## Surface shear above a buried twist network: a wrong attempt and its repair

### Model and conventions

A solid fills $z<0$ and has a traction-free surface at $z=0$. A bonded interface at $z=-h$ joins a layer to a semi-infinite substrate, with a small relative twist $\theta$ about $z$. Both are linear elastic and isotropic, with the same shear modulus $\mu$. The twist is carried by a square network of straight screw dislocations of spacing $D$ and Burgers vector magnitude $b\ll h,D$. Their cores are treated as lines.

The array parallel to $y$, at $x=nD$, produces a displacement $u_y=w(x,z)$, with $\nabla^2w=0$ away from the cores. The second array is the first rotated by a quarter turn, so $u_x=-w(y,z)$. Although $w$ is multivalued, its gradient, the elastic distortion, is single-valued. With $g(x,z)=\partial_xw$, the engineering shear $\gamma=2\varepsilon_{xy}$ and the rotation about $z$ are

$$\gamma=g(x,z)-g(y,z),\qquad \omega=\tfrac12\,[g(x,z)+g(y,z)].\tag{1}$$

We seek the amplitude $A$ of the first harmonic that each array contributes to $\gamma$ at the surface.

### The wrong attempt

**This attempt contains a faulty step, and its answer is wrong.**

Put $Z=z+h$. We fix the sign of the Burgers vector by writing the field of one screw in an infinite solid as $w=-(b/2\pi)\arg(x+iZ)$. Then

$$\partial_xw=\frac{b}{2\pi}\frac{Z}{x^2+Z^2},\qquad \partial_zw=-\frac{b}{2\pi}\frac{x}{x^2+Z^2}.$$

The symmetric sum $\sum_n(\zeta-nD)^{-1}=(\pi/D)\cot(\pi\zeta/D)$, with $\zeta=x+iZ$, gives the field of the array:

$$g=\frac{b}{2D}P(x,Z),\qquad \partial_zw=-\frac{b}{2D}Q(x,Z),\tag{2}$$

where, with $k=2\pi/D$,

$$P=\frac{\sinh kZ}{\cosh kZ-\cos kx},\qquad Q=\frac{\sin kx}{\cosh kZ-\cos kx}.$$

For $Z>0$ these are sums of geometric series:

$$P=1+2\sum_{m=1}^\infty e^{-mkZ}\cos mkx,\qquad Q=2\sum_{m=1}^\infty e^{-mkZ}\sin mkx.\tag{3}$$

Since $P$ is odd in $Z$, the mean of $g$ is $b/2D$ above the interface and $-b/2D$ below it. By (1) the mean shear vanishes and the mean rotation jumps by $\theta=b/D$.

Now take the surface value from (2):

$$g(x,0)=\frac{b}{2D}P(x,h).\qquad\text{(faulty)}\tag{4}$$

Its first harmonic has the amplitude

$$A_{\rm wrong}=\frac bD\,q,\qquad q=e^{-2\pi h/D}.\qquad\text{(wrong)}$$

### The symptom

The attempt carries the required twist, but it violates the boundary condition. From (2) and (3), the surface traction is

$$\sigma_{yz}(x,0)=\mu\,\partial_zw=-\frac{\mu b}{D}\sum_{m=1}^\infty q^m\sin mkx\neq0.$$

Its leading amplitude, $\mu A_{\rm wrong}$, equals that of the in-plane shear stress just predicted. The second array cannot cancel it, because that array's traction is $\sigma_{xz}$. The traction averages to zero over a period, so a check of the net force misses the fault.

### The faulty line

Equation (4) evaluates an infinite-solid field on a plane that is meant to be free. It thereby keeps the restraint of material above $z=0$, which is absent. The missing term is the field of the image array.

### The mended derivation

Add screws of opposite Burgers vector at $x=nD$, $z=+h$. Their field is harmonic throughout the solid, so it preserves equilibrium and the dislocation content. The total is

$$g=\frac{b}{2D}\,[P(x,z+h)-P(x,z-h)],$$

$$\partial_zw=-\frac{b}{2D}\,[Q(x,z+h)-Q(x,z-h)].$$

Because $Q$ is even in $Z$, $\sigma_{yz}$ vanishes at $z=0$. The second array's image removes $\sigma_{xz}$ likewise, and antiplane fields produce no $\sigma_{zz}$. The mean of $g$ is now $b/D$ in the layer and zero in the substrate, so $\theta=b/D$ still holds.

Because $P$ is odd in $Z$, the image doubles the surface distortion:

$$g(x,0)=\frac bD\,P(x,h).\tag{5}$$

Integration shows that the surface displacement doubles too. Up to a constant,

$$w(x,0)=\frac{bx}{D}+\frac b\pi\sum_{m=1}^\infty\frac{q^m}{m}\sin mkx.$$

The linear terms of the two arrays combine into a rigid rotation. Inserting (5) in (1) leaves the shear pattern

$$\gamma(x,y,0)=\frac{2b}{D}\sum_{m=1}^\infty q^m(\cos mkx-\cos mky),$$

whose leading amplitude per array is

$$\boxed{A=\frac{2b}{D}\,e^{-2\pi h/D}}$$

The maximum of the full pattern lies at $(x,y)=(0,D/2)$, where $P(x,h)$ is largest and $P(y,h)$ smallest:

$$\gamma_{\max}=\frac bD\left(\coth\frac{kh}{2}-\tanh\frac{kh}{2}\right)=\frac{2b}{D\sinh kh}.$$

The amplitude decays with thickness over the length $D/2\pi$. At $h=D$ it has fallen to 0.0019 of $2\theta$, so retaining a larger fraction requires $h<D$.

### Size of the error

Model a silicon layer with $h$ = 100 nm and a twist of 0.05°. Assume $b$ = 0.4 nm, and take for the isotropic modulus the compiled value $C_{44}$ = 79.51 GPa of silicon (Oses 2018). The results belong to this model. The spacing is $D=b/\theta$ = 458 nm, and $q$ = 0.254.

| Quantity at the surface | Without image (wrong) | With image |
|---|---|---|
| First shear harmonic per array | 2.22 × 10⁻⁴ | 4.43 × 10⁻⁴ |
| Maximum shear, both arrays and all harmonics | 4.74 × 10⁻⁴ | 9.47 × 10⁻⁴ |
| First displacement harmonic per array (nm) | 0.0162 | 0.0323 |
| First traction harmonic per array (MPa) | 17.6 | 0 |

The attempt gives half the correct shear at every $h/D$, so neither the shape of the pattern nor its decay with thickness reveals the slip. Used to choose a thickness for a prescribed amplitude, the wrong formula calls for a layer thinner by $(D/2\pi)\ln2$ = 50.6 nm. It would demand thinning to 49.4 nm to obtain the amplitude that the 100 nm layer already has.

The thickness $h$ is varied in the plot of $A$ and $A_{\rm wrong}$, with the twist held at 0.05° and $b$ at 0.4 nm. On the logarithmic axis the two are parallel straight lines, a factor of 2 apart, with the same decay length $D/2\pi$ = 73.0 nm. The correct line reaches the amplitude 4.43 × 10⁻⁴ at 100 nm and the wrong one at 49.4 nm, and this horizontal gap is the same for any amplitude that both reach.

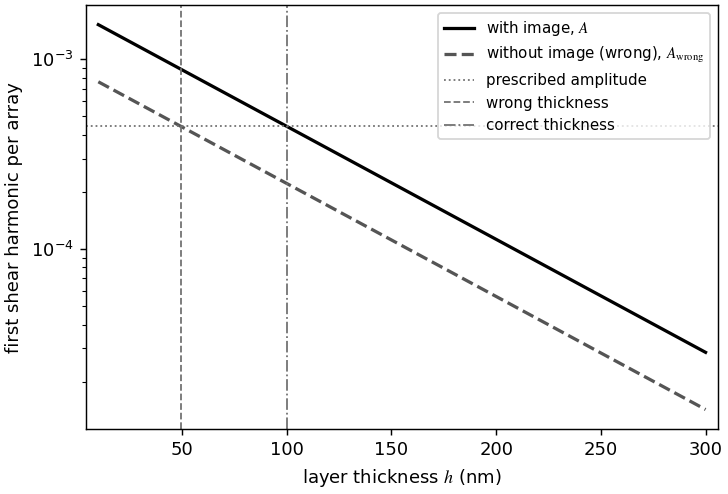

